# Appendix: Temperature profile of a buffer gas around a continuously heated source

A source that deposits heat in a surrounding buffer gas raises the gas temperature and, at fixed pressure, lowers the gas density along the path of the debris. This appendix derives the steady temperature profile for a thermal conductivity that follows a power law in temperature. It then obtains the temperature inside the heated region and the gas column between source and wall.

## 1. Premises and conventions

The radial coordinate $r$ is measured from the centre of the source. The heat flux $q(r)$ is the power per unit area carried outward, so $q>0$ means flow toward the wall. Temperatures are absolute. The derivation rests on the following premises.

1. The gas fills a spherical chamber of radius $R$, and all fields depend on $r$ alone.
2. The state is steady and the gas is at rest. Heat moves by conduction, without convection and without exchange of radiation within the gas.
3. Heat is released at a finite rate $w(r)$ per unit volume inside a radius $a<R$, and $w=0$ for $r>a$. The total power is $P>0$.
4. Fourier's law holds, with a conductivity that depends on temperature alone:

$$
q=-k(T)\frac{dT}{dr},\qquad k(T)=k_w\left(\frac{T}{T_w}\right)^{b},\qquad k_w>0,\quad b>-1. \tag{1}
$$

5. The wall is held at $T_w$, and the gas touching it has the same temperature: $T(R)=T_w$.

The constant $k_w$ is the conductivity at the wall temperature. The choice of buffer gas, hydrogen or argon for example, enters the temperature profile through $k_w$ and $b$.

## 2. Energy balance

Consider the ball of radius $r$ around the centre. Its energy content is constant in the steady state, so the power leaving through its surface equals the power released within it:

$$
4\pi r^2 q(r)=P_{\rm in}(r),\qquad P_{\rm in}(r)=\int_0^r 4\pi s^2 w(s)\,ds. \tag{2}
$$

For $r\ge a$ the ball contains the whole heated region. Then $P_{\rm in}(r)=P$, and

$$
q(r)=\frac{P}{4\pi r^2},\qquad a\le r\le R. \tag{3}
$$

The flux outside the heated region is therefore fixed by the total power and the geometry. The distribution of the heating within $a$ does not enter it, and neither does the conductivity.

## 3. The conductivity integral

Combining Fourier's law with the energy balance gives a differential equation in which $k(T)$ multiplies $dT/dr$. This product is the derivative of a single function. Define

$$
\Theta(T)=\int_{T_w}^{T}k(T')\,dT'. \tag{4}
$$

By the chain rule and equation (1),

$$
\frac{d}{dr}\Theta\big(T(r)\big)=k(T)\frac{dT}{dr}=-q(r)=-\frac{P_{\rm in}(r)}{4\pi r^2}. \tag{5}
$$

The nonlinear problem for $T$ has become a direct integration for $\Theta$. Integrate equation (5) from $r$ to $R$. The wall condition gives $\Theta(T(R))=\Theta(T_w)=0$, hence

$$
\Theta\big(T(r)\big)=\int_r^R\frac{P_{\rm in}(s)}{4\pi s^2}\,ds. \tag{6}
$$

This relation holds inside and outside the heated region. For $r\ge a$ the power in the integrand is the constant $P$, and

$$
\Theta\big(T(r)\big)=\frac{P}{4\pi}\int_r^R\frac{ds}{s^2}
=\frac{P}{4\pi}\left(\frac1r-\frac1R\right). \tag{7}
$$

It remains to express $\Theta$ through the temperature. Inserting the power law into equation (4) and using $b+1>0$,

$$
\Theta(T)=\frac{k_w}{T_w^{\,b}}\int_{T_w}^{T}T'^{\,b}\,dT'
=\frac{k_wT_w}{b+1}\left[\left(\frac{T}{T_w}\right)^{b+1}-1\right]. \tag{8}
$$

Since $d\Theta/dT=k(T)>0$, the function $\Theta$ increases strictly with $T$. Each value of $\Theta$ therefore belongs to one temperature, and the solution is unique under the stated premises.

## 4. The temperature profile

Set equations (7) and (8) equal and multiply by $(b+1)T_w^{\,b}/k_w$. The result is

$$
\boxed{\;T(r)^{b+1}=T_w^{\,b+1}+\frac{(b+1)\,P\,T_w^{\,b}}{4\pi k_w}\left(\frac1r-\frac1R\right),\qquad a\le r\le R.\;} \tag{9}
$$

A dimensionless heating parameter makes the structure visible:

$$
x(r)=\frac{P}{4\pi k_wT_w}\left(\frac1r-\frac1R\right),\qquad
\frac{T(r)}{T_w}=\big[1+(b+1)x(r)\big]^{1/(b+1)}. \tag{10}
$$

For $b>-1$ and $x\ge0$ the bracket is at least 1, so the root is real and positive.

The solution can be verified by substitution. Write $B=1+(b+1)x$. Differentiation of equation (10) gives

$$
\frac{dT}{dr}=T_w\,B^{\frac{1}{b+1}-1}\frac{dx}{dr}
=-\frac{P}{4\pi k_w r^2}\,B^{-\frac{b}{b+1}}. \tag{11}
$$

The conductivity at the same point is $k=k_wB^{b/(b+1)}$. The two powers of $B$ cancel in the product, leaving $-k\,dT/dr=P/(4\pi r^2)$, as equation (3) requires. At $r=R$ the parameter $x$ vanishes and $T=T_w$, as the wall condition requires.

## 5. Consequences for the heated gas

### Role of the conductivity exponent

For $b=0$ the profile reduces to $T=T_w(1+x)$. For general $b$ and small $x$, expansion of equation (10) gives

$$
\frac{T}{T_w}=1+x-\frac b2x^2+O(x^3). \tag{12}
$$

The first-order rise depends on $k_w$ and not on $b$. The exponent enters at second order, where a positive $b$ lowers the temperature.

The sign of this effect holds at every $x>0$ when $b>0$. To show this, let

$$
g(x)=(1+x)^{b+1}-1-(b+1)x. \tag{13}
$$

Here $g(0)=0$ and $g'(x)=(b+1)[(1+x)^b-1]>0$, so $g(x)>0$. Taking the positive root of order $b+1$ yields

$$
\big[1+(b+1)x\big]^{1/(b+1)}<1+x,\qquad b>0,\quad x>0. \tag{14}
$$

A conductivity that grows with temperature thus gives a cooler profile than a conductivity fixed at its wall value.

### Sensitivity to power and conductivity

At fixed radii, wall temperature and exponent, $x$ is proportional to $P/k_w$. The logarithmic derivative of equation (10) is

$$
\frac{\partial\ln T}{\partial\ln P}=-\frac{\partial\ln T}{\partial\ln k_w}
=\frac{x}{1+(b+1)x}. \tag{15}
$$

This sensitivity increases with $x$ from 0 toward $1/(b+1)$. In the limit of large $x$, the temperature consequently grows as $P^{1/(b+1)}$.

### Where the thermal resistance lies

The radius $r_h$ at which $\Theta$ has fallen to half its value at $a$ follows from equation (7):

$$
\frac1{r_h}-\frac1R=\frac12\left(\frac1a-\frac1R\right)
\quad\Longrightarrow\quad r_h=\frac{2aR}{a+R}<2a. \tag{16}
$$

Half of the drop in the conductivity integral occurs between $a$ and $r_h$, whatever the values of $P$, $k_w$ and $b$. As $R\to\infty$ at fixed $a$, the parameter $x(a)$ approaches the finite value $P/(4\pi k_wT_wa)$. Moving the wall away therefore does not raise the temperature at $a$ without bound.

## 6. Inside a uniformly heated region

The profile within $a$ requires the distribution of the heating. Let the power be released uniformly, so that $w=3P/(4\pi a^3)$ for $r\le a$. Equation (2) then gives

$$
P_{\rm in}(r)=P\frac{r^3}{a^3},\qquad q(r)=\frac{P\,r}{4\pi a^3},\qquad r\le a. \tag{17}
$$

Split the integral in equation (6) at $a$. The outer part is given by equation (7) at $r=a$, and the inner part is elementary:

$$
\Theta\big(T(r)\big)=\frac{P}{4\pi}\left(\frac1a-\frac1R\right)
+\frac{P}{4\pi a^3}\int_r^a s\,ds
=\frac{P}{4\pi}\left(\frac1a-\frac1R+\frac{a^2-r^2}{2a^3}\right). \tag{18}
$$

At the centre the bracket becomes $3/(2a)-1/R$. Dividing by $k_wT_w$ gives the corresponding heating parameter,

$$
x_0=\frac{P}{4\pi k_wT_w}\left(\frac{3}{2a}-\frac1R\right),\qquad
T(0)=T_w\big[1+(b+1)x_0\big]^{1/(b+1)}. \tag{19}
$$

The centre temperature is finite because the heat is spread over a finite volume. Extending equation (9) to $r=0$ would instead assign the whole power to a point and make the temperature diverge.

## 7. Gas column between source and wall

Two further premises connect the temperature to debris transport: the buffer gas is ideal, and no body force acts on it. Momentum balance for a gas at rest then gives a uniform pressure $p$. The number density is

$$
n(r)=\frac{p}{k_BT(r)}=n_w\frac{T_w}{T(r)},\qquad n_w=\frac{p}{k_BT_w}. \tag{20}
$$

Compare the gas column from $a$ to $R$ with that of an isothermal gas at the same pressure and at temperature $T_w$. Their ratio is

$$
\eta=\frac{1}{n_w(R-a)}\int_a^R n(r)\,dr
=\frac1{R-a}\int_a^R\big[1+(b+1)x(r)\big]^{-1/(b+1)}dr. \tag{21}
$$

The pressure cancels from this ratio. Since $T$ falls monotonically from $T(a)$ to $T_w$, the ratio obeys $T_w/T(a)<\eta<1$.

Let a debris particle travel along a straight radial ray, at a speed much greater than the thermal speeds of the gas particles, with a constant collision cross-section $\sigma$ and independent collisions with gas particles. Its probability of crossing from $a$ to $R$ without a collision is $\exp(-\sigma\int_a^R n\,dr)$. If this probability is $f_0$ in the isothermal gas, then $\sigma n_w(R-a)=-\ln f_0$. In the heated gas it becomes

$$
f=\exp(\eta\ln f_0)=f_0^{\,\eta}. \tag{22}
$$

For $0<f_0<1$, the inequality $\eta<1$ implies $f>f_0$. Heating at fixed pressure thus increases the fraction of debris that reaches the wall without a collision.

## 8. Numerical illustration: a model argon buffer

A power of 5 W is deposited uniformly inside a radius of 2 cm in a model argon buffer. The chamber has an assumed wall radius of 20 cm and an assumed wall temperature of 300 K. The assumed conductivity at the wall temperature is 0.02 W/(m K), with an assumed exponent $b=$ 0.7. The results below belong to this model.

At the edge of the heated region, equation (10) gives $x(a)=$ 2.98. The bracket $1+(b+1)x(a)$ equals 6.07, and its root of order $b+1$ is 2.89. Multiplication by the wall temperature gives

$T(a)=$ 867 K.

The profile and the relative density at selected radii are as follows.

| $r$ (cm) | $T$ (K) | $n/n_w$ |
|---|---|---|
| 2 | 867 | 0.346 |
| 5 | 537 | 0.559 |
| 10 | 390 | 0.769 |
| 20 | 300 | 1 |

The conductivity integral has dropped to half its edge value at $r_h=$ 3.64 cm. At the centre, equation (19) gives 1085 K. A conductivity held at its wall value would give 1195 K at the edge, which is higher than $T(a)$, in agreement with equation (14).

The temperature falls steeply near the edge of the heated region and flattens toward the wall, and the profile with $b=$ 0.7 stays below the one with constant conductivity until the two meet at the wall. Plotted is $T(r)$ from the centre to the wall for both conductivities, with $P=$ 5 W, $a=$ 2 cm, $R=$ 20 cm, $T_w=$ 300 K and $k_w=$ 0.02 W/(m K) held fixed.

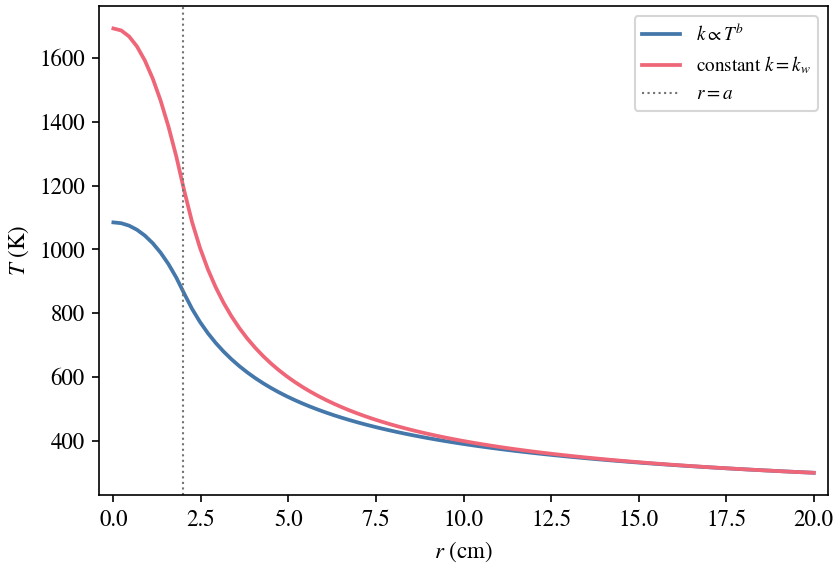

The sensitivity in equation (15) is 0.491 at the edge. To first order, an increase of the assumed $k_w$ by a small fraction $\delta$ therefore lowers $T(a)$ by the fraction 0.491 $\delta$.

The column ratio from equation (21) is $\eta=$ 0.762. For an assumed isothermal collision-free fraction $f_0=$ 0.01, equation (22) gives $f=$ 0.0299 in the heated gas. At the same pressure, the heating of this model buffer multiplies the collision-free debris fraction by 2.99.